Question

Why is Σ the odd part of x² + Ny², and why is the twin in GaP on Si(111) called Σ3?

I have a recipe for coincidence-site lattices in cubic crystals. Rotate about [hkl] by θ = 2 arctan((y/x)√N), with N = h² + k² + l² and coprime integers x and y. Then divide x² + Ny² by 2 until it is odd, and the result is Σ. Where does the arctangent come from, why are the factors of 2 thrown away, and does the recipe find every coincidence rotation? I want to apply it to twins about [111] in a GaP film on Si(111), so I also need to know whether it holds for a face-centred lattice and where it puts the diffraction spots.

Answer

The recipe is correct and complete for the simple, face-centred and body-centred cubic lattices, provided h, k and l have no common factor. The proof identifies the coincidence rotations with the rational rotation matrices, lists those matrices, and shows that Σ is their lowest common denominator.

1. Premises and conventions

Take two copies of one infinite cubic lattice that share a point at the origin. Turn one copy by a proper rotation R about an axis through that point. Rotations are active and right-handed. Vectors are columns referred to the cube axes of the unturned copy, in units of the cube edge a. The simple cubic lattice Λ is then the set of integer triples.

The shared points C = Λ ∩ RΛ form a group under addition. Its index Σ is the number of translated copies of C needed to fill Λ. If Σ is finite, C is called a coincidence-site lattice: one site in Σ is shared, and the primitive cell of C has Σ times the volume of that of Λ.

Write the axis as u = (h, k, l), three integers without a common factor, and put N = u·u. The integers x and y are coprime, with x ≥ 0. The case x = 0 means θ = π.

2. Coincidence means a rational matrix

Suppose Σ is finite. By Lagrange's theorem, applied to the quotient group Λ/C, the multiple Σv of any v in Λ lies in C, and hence in RΛ. Since R⁻¹ = Rᵀ, the vector ΣRᵀv is an integer triple. Taking for v the three unit vectors shows that ΣR is an integer matrix, so R is rational.

Conversely, suppose mR is an integer matrix for some positive integer m. Then mv = R(mRᵀv) lies in RΛ for every v in Λ. So C contains mΛ, and Σ is at most m³.

3. All rational rotations

Rodrigues' formula for a rotation by θ about the unit vector n is

  Rv = v cos θ + (1 − cos θ)(n·v)n + (n × v) sin θ.

Put n = u/√N and

  tan(θ/2) = (y/x)√N,  Q = x² + Ny².  (1)

The half-angle formulas give cos θ = (x² − Ny²)/Q, 1 − cos θ = 2Ny²/Q and sin θ = 2xy√N/Q. The √N in sin θ cancels the one in n, which is the reason for choosing the angle this way:

  Q Rv = (x² − Ny²)v + 2y²(u·v)u + 2xy(u × v).  (2)

With (p, q, r) = y(h, k, l) we have Q = x² + p² + q² + r², and (2) reads R = M/Q, where M is the matrix

  [ x²+p²−q²−r²   2(pq−xr)      2(pr+xq)    ]
  [ 2(pq+xr)      x²−p²+q²−r²   2(qr−xp)    ]  (3)
  [ 2(pr−xq)      2(qr+xp)      x²−p²−q²+r² ]

Its entries are integers, so every rotation (1) gives a coincidence lattice.

To see that none is missed, take sums and differences of the entries:

  4x² = Q + M₁₁ + M₂₂ + M₃₃
  4p² = Q + M₁₁ − M₂₂ − M₃₃
  4q² = Q − M₁₁ + M₂₂ − M₃₃
  4r² = Q − M₁₁ − M₂₂ + M₃₃  (4)
  4xp = M₃₂ − M₂₃,  4qr = M₃₂ + M₂₃
  4xq = M₁₃ − M₃₁,  4pr = M₁₃ + M₃₁
  4xr = M₂₁ − M₁₂,  4pq = M₂₁ + M₁₂

Any rotation has the form (3) with the real numbers x = cos(θ/2) and (p, q, r) = n sin(θ/2), for which Q = 1. If R is rational, all ten products in (4) are rational. Choose a nonzero one of the four numbers and divide its products with the others by its square. This shows that the ratios x : p : q : r are rational.

A common factor leaves M/Q unchanged, so the four numbers can be scaled to integers without a common divisor, with x ≥ 0. If p = q = r = 0, the rotation is the identity. Otherwise take y as the greatest common divisor of p, q and r, and u = (p, q, r)/y. This recovers (1).

4. Why the factors of 2 drop out

Let g be the greatest common divisor of the nine entries of M. The squares in any row of M add up to Q², so g² divides Q², and g divides Q. The first four lines of (4) then show that g divides 4x², 4p², 4q² and 4r².

The numbers x, p, q, r have no common factor, because h, k, l have none and x, y are coprime. Hence g divides 4. An even square is 0 modulo 4 and an odd square is 1 modulo 8, which leaves three cases.

• One or three of x, p, q, r are odd. Then Q is odd, so g = 1.

• Two are odd. Then Q is twice an odd number and every entry of M is even, so g = 2.

• All four are odd. Then Q is four times an odd number. The diagonal entries are multiples of 4, and each off-diagonal entry is twice an even number, so g = 4.

In each case g is the full power of 2 in Q. Therefore

  R = A/m,  m = Q/g,  (5)

where m is odd and A = M/g is an integer matrix whose entries have no common factor.

5. The denominator is the index

Use the theorem on the Smith normal form. A nonsingular integer 3 × 3 matrix can be written as A = U diag(d₁, d₂, d₃) V, where U and V are integer matrices of determinant ±1. Here d₁ is the greatest common divisor of the entries, d₁d₂ is that of the 2 × 2 minors, and d₁d₂d₃ = |det A|.

By (5), d₁ = 1. A proper rotation equals its own cofactor matrix, so the cofactor matrix of A = mR is m²R = mA. The greatest common divisor of the minors is therefore m, and d₂ = m. Finally det A = m³ gives d₃ = m².

Both U and V map Λ onto itself, so

  RΛ = U diag(1/m, 1, m) Λ.

Take the columns of U as a basis of Λ. In this basis, the points of Λ have three integer coordinates. The points of RΛ have a first coordinate that is a multiple of 1/m, a second that is an integer, and a third that is a multiple of m. The shared points are thus the integer points whose third coordinate is divisible by m. They make up one site in m, so Σ = m.

6. Centred lattices

Let Γ be the face-centred or body-centred lattice with the same cube. It contains Λ, twice any of its vectors lies in Λ, and it is unchanged by permutations of the axes.

Each row and column of A has squared length m², which is 1 modulo 4. Each therefore has one odd entry and two even ones. So Aᵀ = Π + 2B, with Π a permutation matrix and B an integer matrix. For v in Γ, the vector Aᵀv = Πv + B(2v) lies in Γ, and consequently mv = R(Aᵀv) lies in RΓ.

It follows that a vector v of Γ lies in RΓ if and only if 2v lies in C. In one direction, v in both Γ and RΓ puts 2v in both Λ and RΛ. In the other, if 2v lies in C, then 2v and mv both lie in RΓ. Since m is odd, so does v = mv − ((m − 1)/2)(2v).

The map that sends v to the class of 2v in Λ/C therefore has kernel Γ ∩ RΓ. It reaches every class, because Γ contains Λ and doubling is one-to-one in a group of odd order. The index of Γ ∩ RΓ in Γ is thus m again.

For two copies of any of the three cubic lattices with a common point, the coincidence rotations and their indices are

  θ = 2 arctan((y/x)√N),  Σ = (x² + Ny²)/g,  (6)

where g is whichever of 1, 2 and 4 makes Σ an odd integer.

The condition on h, k, l is needed. Writing [111] as [333] with x = 3 and y = 1 would give an odd part of 9, although that rotation is the threefold symmetry of the cube and has Σ = 1.

7. Illustration: the Σ3 twin in GaP on Si(111)

Model the film as an unstrained zinc-blende crystal with an assumed, round lattice parameter a = 0.55 nm. The lengths below belong to this model. Gallium occupies the face-centred lattice Γ, and phosphorus occupies Γ shifted by (1, 1, 1)/4. One domain, the parent, has its cube axes parallel to those of the silicon. The other is turned about the surface normal [111]. The substrate fixes the axis and the reference orientation, and Σ compares the two GaP domains.

With N = 3, equation (6) gives

  x = 1, y = 1:  Q = 4,  θ = 120.0°,  Σ = 1
  x = 3, y = 1:  Q = 12,  θ = 60.0°,  Σ = 3
  x = 0, y = 1:  Q = 3,  θ = 180.0°,  Σ = 3

For Σ = 3, the sum x² + 3y² must be 3, 6 or 12. The coprime solutions are (0, ±1) and (3, ±1), that is, the half-turn and the turns by ±60.0°. They differ by the threefold rotation in the first line, which maps both sublattices onto themselves. All three therefore produce the same twin.

The angle θ is varied in the figure with the axis held at [111], and the points are all the rotations (6) with 0 < θ ≤ 120° and Σ below 40. Equation (1) gives Q = 3y²/sin²(θ/2), and g is at most 4, so no point lies below the curve 3/(4 sin²(θ/2)). The twin at 60° has the lowest index apart from the symmetry rotation at 120°, and the next lowest is Σ = 7.

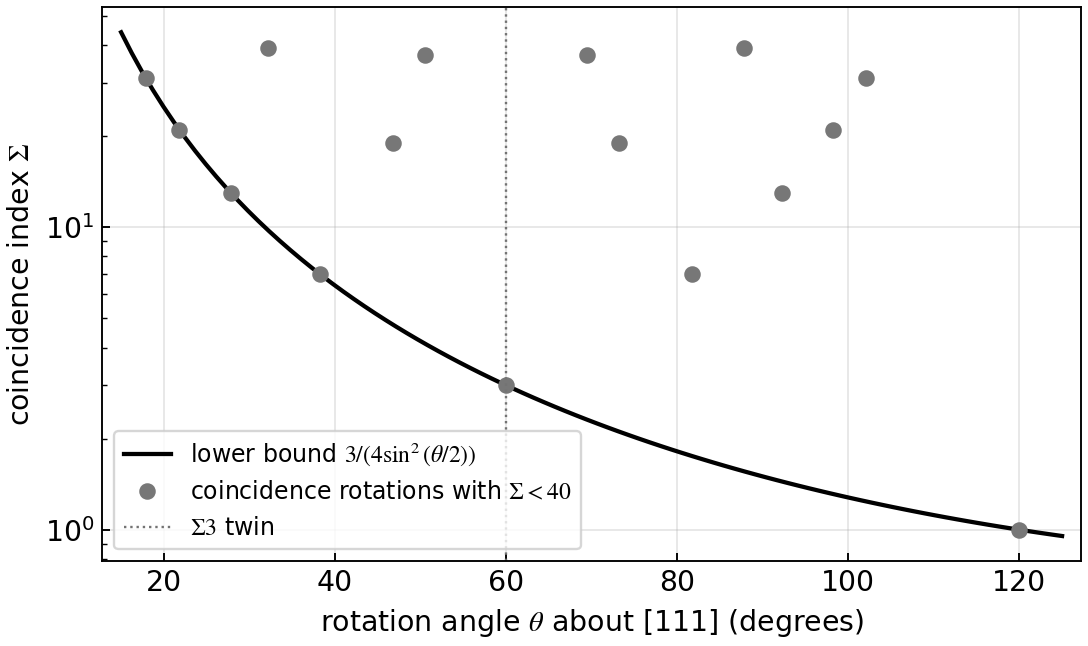

For the half-turn, (2) becomes

  Rv = −v + (2s/3)(1, 1, 1),  s = v₁ + v₂ + v₃.  (7)

The points of Γ have components that are multiples of 1/2 and an integer sum s. This sum numbers the (111) lattice planes, which are a/√3 = 0.318 nm apart. The half-turn is its own inverse, so v is shared when Rv lies in Γ. A vector t(1, 1, 1) lies in Γ if and only if t is an integer, so (7) requires s to be divisible by 3.

Every third (111) lattice plane is thus shared in full, and the two between share no site. The phosphorus shift lies along the axis, so the same holds for that sublattice, and the Ga–P bond along [111] keeps its direction.

The coincidence cell is spanned by (1, −1, 0)/2, (0, 1, −1)/2 and (1, 1, 1). It is hexagonal, with base edge a/√2 = 0.389 nm and height √3 a = 0.953 nm. Its volume is 3a³/4 = 0.125 nm³, three times the primitive volume a³/4.

In single-scattering diffraction, the spots of each domain lie at its reciprocal-lattice points. In units of 2π/a, those of the parent are the integer triples that are all even or all odd, and those of the twin are their images under (7). On the line through the origin along [111], the two sets coincide.

On the parallel line through (1, 1, −1), the parent has the points (1, 1, −1) + j(1, 1, 1), with j an integer. Equation (7) sends (0, 0, 2) to

  (4/3, 4/3, −2/3) = (1, 1, −1) + (1/3)(1, 1, 1),

which lies on this same line. Since R leaves (1, 1, 1) fixed, the twin's points repeat with the same period as the parent's. Along this line the parent spots are 2π√3/a = 19.8 nm⁻¹ apart, and each has a twin spot displaced from it along [111] by one third of that period, 2π/(√3 a) = 6.60 nm⁻¹.